\section*{Nearsightedness of an insulator: limits and scaling}

\subsection*{Premises and dimensional analysis}

Take independent electrons of mass $m$ in one dimension, in a given Kohn--Sham potential of period $a$. The potential is not readjusted when the density changes. The lowest band is full, the others are empty, and $E_g$ is the gap above the full band. Densities are per spin. The temperature is zero unless stated.

By Bloch's theorem $\cos ka=D(E)$, where $D$ is half the trace of the transfer matrix over one period. In the first gap $D<-1$, so
\begin{equation}
k=\frac{\pi}{a}+iq,\qquad \cosh qa=-D(E).
\end{equation}
The curve $q(E)$ is the complex band. It vanishes at both band edges and peaks between them, where $D'(E)=0$. There $dE/dk=-a\sin(ka)/D'$ diverges: this is the branch point that joins the two bands. Its height is $\kappa=\max q$.

The constants $\hbar$, $m$, $a$ supply one energy, and with it one measure of the gap:
\begin{equation}
E_B=\frac{\pi^2\hbar^2}{2ma^2},\qquad g=\frac{E_g}{E_B}.
\end{equation}
For the comb below, $\kappa a$ is a function of $g$. The remaining variables are the energy $E/E_g$, the distance $\kappa x$, the position of a boundary within the cell, the density tolerance in units of $\kappa$, and the temperature $k_BT/E_g$.

\subsection*{Weak and strong gaps}

Choose a comb of wells, $V=-(\hbar^2P/ma)\sum_j\delta(x-ja-a/2)$ with $P>0$. Free propagation over $a$, followed by the jump $-2P\psi/a$ in $\psi'$, gives
\begin{equation}
D=\cos z-P\,\frac{\sin z}{z},\qquad z=\frac{a\sqrt{2mE}}{\hbar}.
\end{equation}
Put $w=1-z^2/\pi^2$ and $p(w)=z\cot(z/2)$. Then
\begin{equation}\label{eq:comb}
\cosh qa-1=\frac{\sin z}{z}\,\bigl[P-p(w)\bigr].
\end{equation}
The upper edge of the gap is $w=0$. The lower edge is $w=g$, so $P=p(g)$.

\emph{Weak gap, $g\ll1$.} Expand both factors:
\begin{align}
\frac{\sin z}{z}&=\frac w2\Bigl[1+\frac{3w}{4}+\Bigl(\frac58-\frac{\pi^2}{24}\Bigr)w^2+\dots\Bigr],\\
p(w)&=\frac{\pi^2w}{4}\Bigl[1-\frac w4+\Bigl(\frac{\pi^2}{48}-\frac18\Bigr)w^2+\dots\Bigr].
\end{align}
The right side of \eqref{eq:comb} peaks at $w=g/2+g^2/16+\dots$, where
\begin{equation}
\cosh\kappa a-1=\frac{\pi^2g^2}{32}\Bigl[1+\Bigl(\frac{5\pi^2}{192}-\frac{3}{16}\Bigr)g^2+O(g^3)\Bigr].
\end{equation}
Inverting the hyperbolic cosine,
\begin{equation}\label{eq:weak}
\kappa=\frac{mE_ga}{2\pi\hbar^2}\Bigl[1+\frac{\pi^2-9}{96}\,g^2+O(g^3)\Bigr].
\end{equation}
The leading term is $\kappa a=\pi g/4$. There is no relative correction of first order in $g$.

\emph{Strong gap, $g\gg1$.} Set $z=iy$. The lower edge obeys $y\coth(y/2)=P$ with $g=1+y^2/\pi^2$, so $P=\pi\sqrt g+O(g^{-1/2})$. Near the peak, up to exponentially small terms, $e^{qa}=e^y(P-y)/y$. The maximum lies at $P-y=1+O(1/P)$, hence
\begin{equation}\label{eq:strong}
\kappa a=\pi\sqrt g-\ln(\pi\sqrt g)-1+O(g^{-1/2}).
\end{equation}
The leading term is $\kappa=\sqrt{2mE_g}/\hbar$, independent of $a$.

\emph{Crossover.} The leading terms of \eqref{eq:weak} and \eqref{eq:strong} meet at $g=16$, that is, at the period $a_\times=4\pi\hbar/\sqrt{2mE_g}$. Both give $\kappa a=4\pi$ there; maximising \eqref{eq:comb} gives 0.70 times that value.

\subsection*{Two-band model: energy within the gap}

For a weak potential, so that $g\ll1$, write $\psi=\psi_Re^{i\pi x/a}+\psi_Le^{-i\pi x/a}$, with envelopes that vary slowly over $a$. Linearise the kinetic energy and keep the Fourier component of $V$ at $2\pi/a$, called $\Delta$ and made positive by the choice of origin. With Pauli matrices acting on $(\psi_R,\psi_L)^T$, and energies from now on measured from midgap,
\begin{equation}\label{eq:H}
H=-i\hbar v\,\sigma_z\partial_x+\Delta\,\sigma_x,\qquad v=\frac{\pi\hbar}{ma},\qquad E_g=2\Delta .
\end{equation}
The following sections are results of this Hamiltonian. A wave $e^{-qx}$ has $E^2=\Delta^2-(\hbar vq)^2$, so
\begin{equation}\label{eq:q}
q(E)=\kappa\sqrt{1-E^2/\Delta^2},\qquad \kappa=\frac{\Delta}{\hbar v}=\frac{mE_ga}{2\pi\hbar^2}.
\end{equation}
The leading term of \eqref{eq:weak} therefore holds for any weak potential with $\Delta\neq0$. The band-edge mass is $m^*=\Delta/v^2=mg/4$. The equivalent form $\kappa=\sqrt{m^*E_g/2}/\hbar$ is still linear in the gap, because $m^*\propto E_g$ at fixed $a$.

Near midgap, and at a small depth $\epsilon=\Delta-|E|$ from an edge, respectively,
\begin{equation}
q\simeq\kappa\Bigl(1-\frac{E^2}{2\Delta^2}\Bigr),\qquad
q\simeq\frac{\sqrt{2m^*\epsilon}}{\hbar}\Bigl(1-\frac{\epsilon}{4\Delta}\Bigr).
\end{equation}
The two leading terms cross at $\epsilon=\Delta/2$. Across a barrier of thickness $d$, the probability density of a decaying wave of energy $E$ falls by $e^{-2q(E)d}$.

\subsection*{Density matrix: short and long distances}

Put the chemical potential at the branch point, $\mu=0$, and let $G=(i\omega-H)^{-1}$. The symmetric integral of $1/(i\omega-E)$ over $\omega$ is $-\pi\,\mathrm{sgn}\,E$, so the projector on the occupied states is
\begin{equation}\label{eq:proj}
\hat\gamma=\frac12+\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,G(i\omega).
\end{equation}
Substitute $\omega=\Delta\sinh t$, which makes $q=\kappa\cosh t$. With $s=x-x'$, the decaying solution of $(i\omega-H)G=\delta(s)$ is
\begin{equation}\label{eq:G}
G=-\frac{e^{-q|s|}}{2\hbar v}\Bigl[\frac{i\sinh t+\sigma_x}{\cosh t}+i\sigma_z\,\mathrm{sgn}\,s\Bigr].
\end{equation}
Every frequency decays at least as fast as $e^{-\kappa|s|}$. For $s>0$ the integral over $t$ gives modified Bessel functions of $\xi=\kappa s$, namely $\hat\gamma=-(\kappa/2\pi)[K_0(\xi)\sigma_x+iK_1(\xi)\sigma_z]$. Restoring the carrier waves,
\begin{equation}\label{eq:gamma}
\gamma(x,x')=\frac{\kappa}{\pi}\Bigl[K_1(\xi)\sin\frac{\pi s}{a}-K_0(\xi)\cos\frac{\pi(x+x')}{a}\Bigr].
\end{equation}

\emph{Short distance, $a\ll s\ll1/\kappa$.} With Euler's constant $\gamma_E$,
\begin{equation}
K_1\simeq\frac1\xi\Bigl[1+\frac{\xi^2}{2}\Bigl(\ln\frac\xi2+\gamma_E-\frac12\Bigr)\Bigr],\qquad
K_0\simeq-\ln\frac\xi2-\gamma_E .
\end{equation}
The leading term of \eqref{eq:gamma} is $\sin(\pi s/a)/\pi s$, the density matrix of the gapless Fermi gas. The gap first enters through $K_0$, at relative order $\xi\ln\xi$ in amplitude.

\emph{Long distance, $s\gg1/\kappa$.}
\begin{equation}
K_\nu\simeq\sqrt{\frac{\pi}{2\xi}}\,e^{-\xi}\Bigl[1+\frac{4\nu^2-1}{8\xi}\Bigr].
\end{equation}
Thus $\gamma$ decays as $|s|^{-1/2}e^{-\kappa|s|}$, and the crossover from algebraic decay lies at $|s|\sim1/\kappa$. The perfect crystal has no states in the gap, so \eqref{eq:gamma} holds for any $\mu$ in the gap. The ground state decays with $\kappa$, whereas a wave tunnelling at $\mu$ decays with $q(\mu)$.

\subsection*{Density near a wall}

As the perturbation, cut the crystal with an impenetrable wall at $x_w$ and keep the right half. The condition $\psi(x_w)=0$ fixes
\begin{equation}
\frac{\psi_R}{\psi_L}=-e^{-2\pi ix_w/a}\equiv r=ie^{i\theta},\qquad -\pi<\theta\le\pi .
\end{equation}
Moving the wall through one period sweeps all $\theta$. From here on $x$ is the distance from the wall, and $n$ is the envelope density, the occupied-state sum of $|\psi_R|^2+|\psi_L|^2$. For $|\theta|<\pi/2$ the wall binds the state $(r,1)^Te^{-\kappa x\cos\theta}$, of energy $E_b=-\Delta\sin\theta$. Keep $\mu=0$ and take $\theta\neq0$.

With $b=-ie^{-t}$, the solutions at energy $i\omega$ are $f=(1,b)^Te^{-qx}$ and $h=(b,1)^Te^{qx}$. For $x<x'$, \eqref{eq:G} reads
\begin{equation}
G=\frac{h(x)f(x')^T\sigma_x}{i\hbar v(1-b^2)}.
\end{equation}
The wall replaces $h$ by $h+\rho f$, and the boundary condition gives $\rho=(r-b)/(1-rb)$. Hence
\begin{equation}
\mathrm{tr}\,\delta G(x,x)=-\frac{\rho\,e^{-2qx}}{\hbar v\cosh t},\qquad
\mathrm{Re}\,\rho=-\frac{\sin\theta\cosh t}{\cosh t-\cos\theta}.
\end{equation}
The exponent doubles because $\delta G$ contains $f$ twice. Opposite frequencies give complex conjugate traces, so \eqref{eq:proj} yields, with $X=2\kappa x$,
\begin{equation}\label{eq:dn}
\delta n(x)=\frac{\kappa}{\pi}\int_0^\infty\frac{\sin\theta\,\cosh t}{\cosh t-\cos\theta}\,e^{-X\cosh t}\,dt .
\end{equation}
This is odd in $\theta$; take $0<\theta<\pi$. At $\theta=\pi/2$ it equals $(\kappa/\pi)K_0(X)$. The limits below use
\begin{equation}\label{eq:int}
\int_0^\infty\frac{\sin\theta\,dt}{\cosh t-\cos\theta}=\pi-\theta .
\end{equation}

\emph{Near the wall, $X\ll1$.} Write $\cosh t=(\cosh t-\cos\theta)+\cos\theta$ in the numerator. The first part gives $K_0(X)$, and the second tends to \eqref{eq:int}:
\begin{equation}
\delta n\simeq\frac\kappa\pi\Bigl[\Bigl(\ln\frac2X-\gamma_E\Bigr)\sin\theta+(\pi-\theta)\cos\theta\Bigr].
\end{equation}

\emph{Far from the wall, $X\gg1$ and $X\theta^2\gg1$.} Expanding about $t=0$,
\begin{equation}\label{eq:far}
\delta n\simeq\kappa\cot\frac\theta2\;\frac{e^{-X}}{\sqrt{2\pi X}}
\Bigl[1-\frac1X\Bigl(\frac18+\frac{\cos\theta}{2(1-\cos\theta)}\Bigr)\Bigr].
\end{equation}

\emph{Bound state near the branch point, $\theta\ll1$ and $X\gg1$.} The integrand becomes $2\theta\,e^{-X-Xt^2/2}/(t^2+\theta^2)$, so
\begin{equation}\label{eq:erfc}
\delta n\simeq\kappa\,e^{-2\kappa x}\,e^{\eta^2}\mathrm{erfc}\,\eta,\qquad \eta=\theta\sqrt{\kappa x}.
\end{equation}
For $\eta\ll1$ this is $\kappa e^{-2\kappa x}(1-2\eta/\sqrt\pi)$. For $\eta\gg1$ it joins \eqref{eq:far}. The prefactor $x^{-1/2}$ sets in at $x\sim1/(\kappa\theta^2)$.

\subsection*{Range for a given accuracy}

For $X\ge1$, the product $\cosh t\;e^{-X\cosh t}$ is largest at $t=0$. Equations \eqref{eq:dn} and \eqref{eq:int} then give
\begin{equation}\label{eq:bound}
|\delta n(x)|\le\Bigl(1-\frac{|\theta|}{\pi}\Bigr)\tilde n\,e^{-2\kappa x},\qquad \tilde n=\kappa .
\end{equation}
As $\theta\to0$ the weight in \eqref{eq:int} concentrates at $t=0$, so $|\delta n|$ approaches $\tilde ne^{-2\kappa x}$. Define the range $R$ as the least distance beyond which no wall changes $n$ by more than a tolerance $\delta n_0$. Then
\begin{equation}\label{eq:R}
R=\frac{1}{2\kappa}\ln\frac{\tilde n}{\delta n_0}
=\frac{\pi\hbar^2}{mE_ga}\ln\frac{\tilde n}{\delta n_0},\qquad \delta n_0\le\frac{\tilde n}{e}.
\end{equation}
Each further decade of accuracy adds $\ln10/2\kappa$ to $R$. At fixed $a$ and $\delta n_0$, the range scales with the gap as $d\ln R/d\ln E_g=-1+1/\ln(\tilde n/\delta n_0)$.

For one given wall, the leading term of \eqref{eq:far} reaches the tolerance at $X+\tfrac12\ln X=L$, where $L=\ln[\kappa\cot(\theta/2)/(\sqrt{2\pi}\,\delta n_0)]$. In terms of the Lambert function $W$, for $L\gg1$ and $L\theta^2\gg1$,
\begin{equation}\label{eq:Rtheta}
R_\theta\simeq\frac{W(2e^{2L})}{4\kappa}\simeq\frac{L-\tfrac12\ln L}{2\kappa}.
\end{equation}
The power-law prefactor contributes a double logarithm, and $R_\theta/R\to1$ as $\delta n_0\to0$.

The plot below shows the density change \eqref{eq:dn} against $X=2\kappa x$ for three positions of the wall, at $\mu=0$, together with the envelope $\tilde n e^{-2\kappa x}$. All three fall with nearly the same slope and stay under the envelope, and the wall with $\theta=\pi/30$, whose bound state lies near the branch point, comes closest to it. For the marked tolerance, $\delta n_0/\kappa=0.001$, each curve crosses the horizontal line at its own range $R_\theta$, short of the range $R$ set by the envelope.

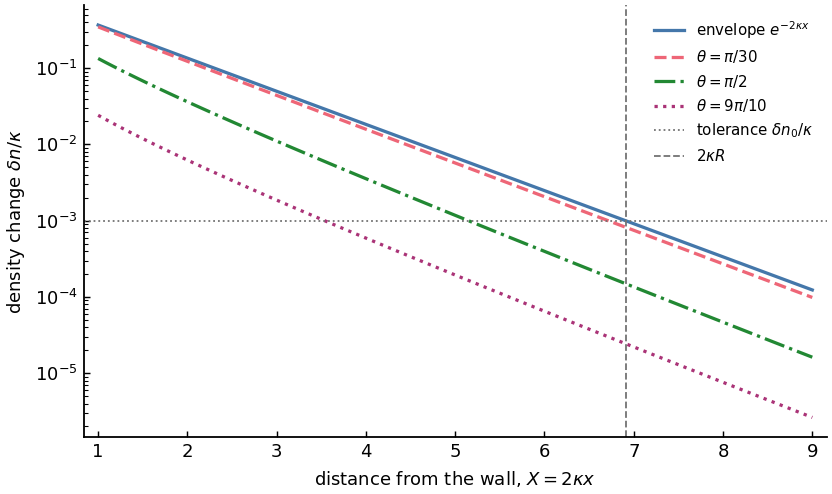

The Hohenberg--Kohn theorem fixes the potential, up to a constant, from a nondegenerate ground-state density known everywhere. By \eqref{eq:R}, an envelope density known to within $\delta n_0$ on $x>R$ does not reveal whether a wall is present.

The premise $\mu=0$ enters as follows. If $\mu$ is moved across $E_b$, the bound-state density $2q(E_b)e^{-2q(E_b)x}$ is added or removed. Since $E_b$ can lie anywhere between $0$ and $\mu$, the smallest decay constant over all walls tends to $2q(\mu)$, that of tunnelling at $\mu$.

\subsection*{Low and high temperature}

At $T>0$ and $\mu=0$, the integral $\int d\omega/2\pi$ in \eqref{eq:proj} becomes the Matsubara sum $k_BT\sum_j$ over $\omega_j=(2j+1)\pi k_BT$. By \eqref{eq:G}, the slowest terms of $\gamma$ decay with
\begin{equation}
\kappa_T=\kappa\sqrt{1+\tau^2},\qquad \tau=\frac{\pi k_BT}{\Delta}.
\end{equation}
For $\tau\ll1$, $\kappa_T\simeq\kappa(1+\tau^2/2)$. The next terms decay faster by $4\kappa\tau^2$, so the slowest ones dominate for $|s|\gg1/(4\kappa\tau^2)$. For $\tau\gg1$, $\kappa_T\simeq(\pi k_BT/\hbar v)[1+1/(2\tau^2)]$, and the gap drops out of the leading term. The crossover is at $T_\times=E_g/(2\pi k_B)$.

\subsection*{Numbers for a model MgO barrier}

Represent the barrier along its normal by \eqref{eq:H}. The gap is the compiled value for MgO, $E_g=7.83$ eV (listed by Miglio, 2020). The period $a=0.2$ nm and the ratio $m/m_e=1$, with $m_e$ the free-electron mass, are assumed parameters, so the results are those of the model.

\emph{Gap strength.} Here $E_B=9.40$ eV and $g=0.833$, on the weak side of $g=16$; the crossover period is $a_\times=0.877$ nm. Equation \eqref{eq:q} gives $\kappa=3.27$ nm$^{-1}$ and $m^*/m=0.208$. The comb with the same gap and period has a $\kappa$ larger by 0.30\%. The density matrix crosses over to exponential decay near $1/\kappa=0.306$ nm.

\emph{Tunnelling.} For $d=2$ nm the midgap exponent is $2\kappa d=13.1$. At $\epsilon=1$ eV below the conduction edge, $q=2.18$ nm$^{-1}$, against 2.34 nm$^{-1}$ from the leading band-edge term. The exponent falls to $2qd=8.73$, which raises $e^{-2qd}$ by a factor of 77.

\emph{Range.} The full band holds one electron per cell and spin, so $a\,\delta n_0$ is the tolerance relative to the mean density. The last two columns refer to the wall with $\theta=\pi/2$.

\begin{center}
\begin{tabular}{cccc}
\hline
$a\,\delta n_0$ & $R$ (nm) & $R_\theta$ from $K_0$ (nm) & $R_\theta$ from $W$ (nm)\\
\hline
0.01 & 0.639 & 0.416 & 0.421\\
0.001 & 0.991 & 0.728 & 0.731\\
0.0001 & 1.34 & 1.05 & 1.05\\
\hline
\end{tabular}
\end{center}

Each decade adds 0.352 nm, or 1.76 periods, to $R$. At the distance $d/2$, the middle of the barrier, \eqref{eq:bound} limits the change caused by a single wall to 0.094\% of the mean density.

\emph{Temperature.} The crossover is $T_\times=1.45 \times 10^{4}$ K. At 300 K, $\tau=0.0207$, and $\kappa_T$ exceeds $\kappa$ by 0.022\%.